# Cluster expansion of a ternary alloy: orthogonality, completeness and symmetry

A metal line of fcc Co–Cr–Ni can place three species on each lattice site, so $N$ sites have $3^N$ configurations. A cluster expansion rewrites the energy of all of them as a sum of site, pair and larger terms. This tutorial proves that the rewriting loses nothing, gives a formula for every coefficient, and uses crystal symmetry to collect equal terms.

## 1. Premises and conventions

1. The interior of the line is modelled by $N$ fcc sites in a supercell with periodic boundaries. Each site holds one of $M$ species; here $M=3$.
2. The occupation of site $i$ is coded by $\sigma_i$, with $\sigma_i=+1$ for Co, $0$ for Cr and $-1$ for Ni. A configuration is $\sigma=(\sigma_1,\dots,\sigma_N)$.
3. Each configuration has one finite real energy $E(\sigma)$. Atoms may be displaced from their sites, provided that the rule assigning the energy gives one value per configuration.
4. $G$ is the group of site permutations produced by those space-group operations of the empty lattice that are compatible with the supercell. The energy obeys $E(g\sigma)=E(\sigma)$ for every $g$ in $G$.

The scalar product of two real functions of configuration is the uniform, normalised trace

$$\langle f\,h\rangle=\frac{1}{M^N}\sum_{\sigma} f(\sigma)\,h(\sigma).$$

The sum gives every configuration equal weight and includes all compositions, each weighted by its number of configurations. It is not a thermal average.

## 2. Site functions

On one site, the scalar product is $\frac13\sum_{s=-1}^{1}f(s)h(s)$. We orthogonalise the polynomials $1,\ s,\ s^2$ in turn.

- The constant $\varphi_0=1$ has norm 1.
- The function $s$ has zero mean and mean square $\frac23$, so $\varphi_1=\sqrt{3/2}\,s$.
- The function $s^2$ has mean $\frac23$ and is orthogonal to $s$, because $s^3$ sums to zero. Subtracting the mean leaves $s^2-\frac23$, whose mean square is $\frac13\left(\frac19+\frac49+\frac19\right)=\frac29$. Dividing by $\sqrt2/3$ and choosing a positive value at $s=0$ gives $\varphi_2$.

The discrete Chebyshev site functions are thus

$$\varphi_0=1,\qquad \varphi_1(s)=\sqrt{\tfrac32}\,s,\qquad \varphi_2(s)=\sqrt2\left(1-\tfrac32 s^2\right).$$

They satisfy

$$\frac1M\sum_s\varphi_n(s)\varphi_m(s)=\delta_{nm}. \tag{1}$$

There are as many functions as species. The square matrix $U_{ns}=\varphi_n(s)/\sqrt M$ therefore has orthonormal rows, $UU^T=1$. For a square matrix this implies $U^TU=1$, which reads

$$\sum_{n=0}^{M-1}\varphi_n(s)\varphi_n(s')=M\,\delta_{ss'}. \tag{2}$$

Equation (1) will give orthogonality, and equation (2) completeness.

## 3. Cluster functions are orthonormal

Give every site a label $\alpha_i\in\{0,\dots,M-1\}$ and define

$$\Phi_\alpha(\sigma)=\prod_{i=1}^{N}\varphi_{\alpha_i}(\sigma_i).$$

Sites with label 0 contribute a factor 1. The remaining sites form the cluster, and their labels are its decoration. A ternary pair thus needs the decorations $(1,1)$, $(1,2)$, $(2,1)$ and $(2,2)$.

In the scalar product of two cluster functions, each site variable is summed independently. The sum of the product is the product of the sums:

$$\langle\Phi_\alpha\Phi_\beta\rangle=\prod_{i=1}^{N}\left[\frac1M\sum_{s}\varphi_{\alpha_i}(s)\varphi_{\beta_i}(s)\right]=\prod_i\delta_{\alpha_i\beta_i}=\delta_{\alpha\beta}. \tag{3}$$

One differing label is enough to make the product zero.

## 4. Cluster functions are complete

Now sum over labels instead of configurations. The labels on different sites are independent, so equation (2) applies site by site:

$$\sum_\alpha\Phi_\alpha(\sigma)\Phi_\alpha(\sigma')=\prod_{i=1}^{N}\left[\sum_{n}\varphi_n(\sigma_i)\varphi_n(\sigma'_i)\right]=M^N\delta_{\sigma\sigma'}. \tag{4}$$

Write the energy as $E(\sigma)=\sum_{\sigma'}\delta_{\sigma\sigma'}E(\sigma')$ and replace the delta by equation (4):

$$E(\sigma)=\sum_\alpha\Phi_\alpha(\sigma)\left[\frac1{M^N}\sum_{\sigma'}E(\sigma')\Phi_\alpha(\sigma')\right].$$

Hence

$$\boxed{E(\sigma)=\sum_\alpha J_\alpha\Phi_\alpha(\sigma),\qquad J_\alpha=\langle E\,\Phi_\alpha\rangle} \tag{5}$$

The coefficients are unique: multiplying any such expansion by $\Phi_\beta$ and taking the trace selects its coefficient $\beta$ through equation (3). They do not depend on the composition of the configuration being evaluated, since the trace covers all compositions.

**Consequence for truncation.** Keep a set $T$ of cluster functions, with trial coefficients $c_\alpha$. Expanding the square and using equation (3) gives

$$\Big\langle\Big(E-\sum_{\alpha\in T}c_\alpha\Phi_\alpha\Big)^2\Big\rangle=\sum_{\alpha\in T}(J_\alpha-c_\alpha)^2+\sum_{\alpha\notin T}J_\alpha^2 .$$

The choice $c_\alpha=J_\alpha$ minimises this uniformly weighted mean-square error, and the omitted coefficients fix what remains.

## 5. Symmetry collects equal coefficients

Let $g$ move the atom on site $i$ to site $g(i)$, so that $(g\sigma)_{g(i)}=\sigma_i$. Renaming the product index gives

$$\Phi_\alpha(g\sigma)=\prod_i\varphi_{\alpha_{g(i)}}(\sigma_i)=\Phi_{\alpha\circ g}(\sigma),$$

where $\alpha\circ g$ has the label $\alpha_{g(i)}$ on site $i$. As $\sigma$ runs through all configurations, so does $g\sigma$. Therefore

$$J_\alpha=\langle E(g\sigma)\Phi_\alpha(g\sigma)\rangle=\langle E(\sigma)\Phi_{\alpha\circ g}(\sigma)\rangle=J_{\alpha\circ g}.$$

All decorated clusters related by $G$ share one coefficient. They form an orbit $\Omega$ with $|\Omega|$ members. Define its multiplicity per site and its average in a given configuration:

$$m_\Omega=\frac{|\Omega|}{N},\qquad \overline{\Phi}_\Omega(\sigma)=\frac1{|\Omega|}\sum_{\alpha\in\Omega}\Phi_\alpha(\sigma).$$

The orbits divide the labels into disjoint sets. Grouping equation (5) by orbit and dividing by $N$ yields

$$\boxed{\frac{E(\sigma)}N=\sum_\Omega m_\Omega J_\Omega\,\overline{\Phi}_\Omega(\sigma)} \tag{6}$$

The bar means an average over equivalent clusters in one configuration. The trace $\langle\Phi_\alpha\rangle$ is a different quantity: by equation (3) with $\Phi_0=1$, it vanishes for every nonempty cluster. The empty cluster has $m_0=1/N$, so its term is $J_0/N$, the mean energy per site over all configurations.

## 6. Coefficients of a nearest-neighbour model

Take a supercell of cubic shape, with an even number of cubic cells, at least two, along each edge. Every site then has 12 distinct nearest neighbours, and there are $6N$ bonds. Let the energy be a sum of symmetric bond energies,

$$E(\sigma)=\sum_{\text{bonds }ij}V(\sigma_i,\sigma_j),\qquad V(s,t)=V(t,s).$$

Define the projections

$$K_{nm}=\frac19\sum_{s,t}V(s,t)\varphi_n(s)\varphi_m(t).$$

In $\langle V(\sigma_i,\sigma_j)\Phi_\alpha\rangle$, each site outside the bond gives a factor $\langle\varphi_{\alpha_k}\rangle=\delta_{\alpha_k0}$. A bond thus contributes to a coefficient only if it contains the whole cluster. Counting such bonds gives:

- empty cluster: $J_0=6NK_{00}$, from all bonds;
- one site with label $n$: $J_n=12K_{0n}$, from the 12 bonds at that site;
- nearest-neighbour pair with labels $n,m$: $J_{nm}=K_{nm}$, from its own bond;
- every other cluster: zero.

The pair decorations $(1,1)$ and $(2,2)$ each have multiplicity 6. Inversion through the bond centre exchanges $(1,2)$ and $(2,1)$, so these belong to one orbit. Each bond contributes two members to it, and its multiplicity is 12.

## 7. Numerical illustration: a layered Co–Cr–Ni crystal

The bond energies below are assumed parameters of a model alloy, measured from a common arbitrary zero.

| Bond | $V$ (meV) |
|---|---:|
| Co–Co | −10 |
| Cr–Cr | 20 |
| Ni–Ni | −5 |
| Co–Cr | −30 |
| Co–Ni | −15 |
| Cr–Ni | −40 |

Consider (001) atomic layers in the repeating sequence Co, Co, Cr, Ni. With lengths in units of half the cubic lattice constant, the neighbour vectors are the permutations of $(\pm1,\pm1,0)$. Four of them stay in the layer, four lead to the layer above and four to the layer below. Let $s_k$ be the occupation of layer $k$, with $s_5=s_1$. The site averages are $\overline\varphi_n=\frac14\sum_k\varphi_n(s_k)$, and the pair averages are

$$\overline\Phi_{nm}=\frac1{12}\sum_{k=1}^{4}\left[\varphi_n(s_k)\varphi_m(s_k)+\varphi_n(s_k)\varphi_m(s_{k+1})+\varphi_n(s_{k+1})\varphi_m(s_k)\right].$$

The prefactor is the 4 neighbours of each kind divided by 12 neighbours and 4 layers. Equation (6) then has these terms:

| Orbit | $m_\Omega$ | $J_\Omega$ (meV) | $\overline\Phi_\Omega$ | Term (meV per site) |
|---|---:|---:|---:|---:|
| empty | $1/N$ | $N$ × (-110.000) | 1 | -110.000 |
| site, 1 | 1 | 8.165 | 0.3062 | 2.500 |
| site, 2 | 1 | 14.142 | -0.1768 | -2.500 |
| pair, (1,1) | 6 | 2.500 | 0.3750 | 5.625 |
| pair, (1,2) | 12 | 2.406 | -0.2165 | -6.250 |
| pair, (2,2) | 6 | 17.500 | 0.1250 | 13.125 |

Their sum is $E/N=$ -97.500 meV per site. Counting bonds directly gives

$$\frac EN=2V_{\rm CoCo}+\tfrac12V_{\rm CrCr}+\tfrac12V_{\rm NiNi}+V_{\rm CoCr}+V_{\rm CoNi}+V_{\rm CrNi},$$

which is -97.500 meV per site, in agreement with the expansion.

The same coefficients answer an ordering question. Suppose the sites are occupied independently, with probabilities $\frac12$, $\frac14$ and $\frac14$ for Co, Cr and Ni. The expected site averages equal those of the layered crystal, while the expected pair averages become $\overline\varphi_n\overline\varphi_m$. The empty and site terms cancel in the difference:

$$\frac{\Delta E}{N}=6J_{11}\left(\overline\Phi_{11}-\overline\varphi_1^{\,2}\right)+12J_{12}\left(\overline\Phi_{12}-\overline\varphi_1\overline\varphi_2\right)+6J_{22}\left(\overline\Phi_{22}-\overline\varphi_2^{\,2}\right).$$

This equals 9.375 meV per site. In this model, the layered arrangement therefore has a higher energy than the mean energy of the uncorrelated alloy at the same composition.

The mean energy of the uncorrelated alloy passes through a minimum as the Cr fraction grows, whereas the empty and site terms alone give a straight line. Both curves use the coefficients of the table, with Co and Ni held in the ratio 2:1. The layered crystal, at a Cr fraction of 1/4, lies above the curve that includes the pair terms.

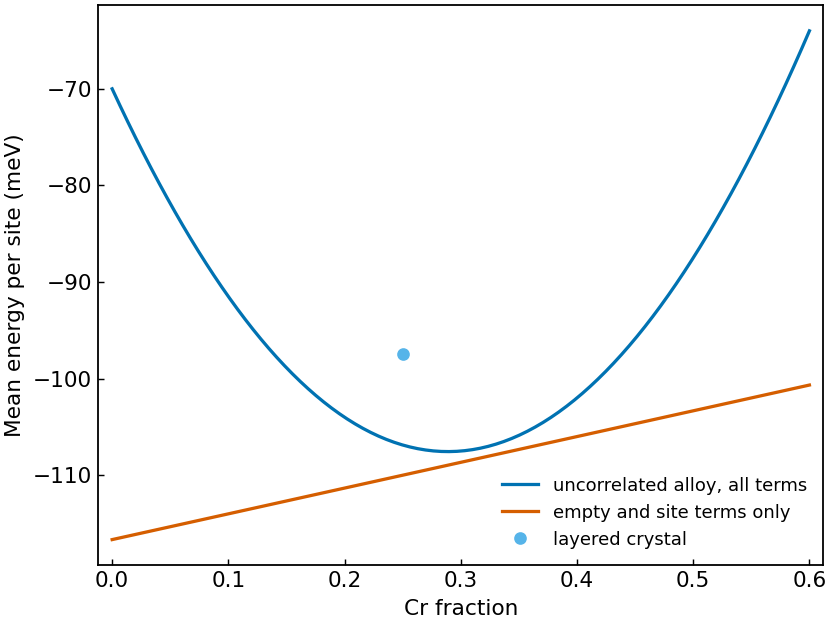

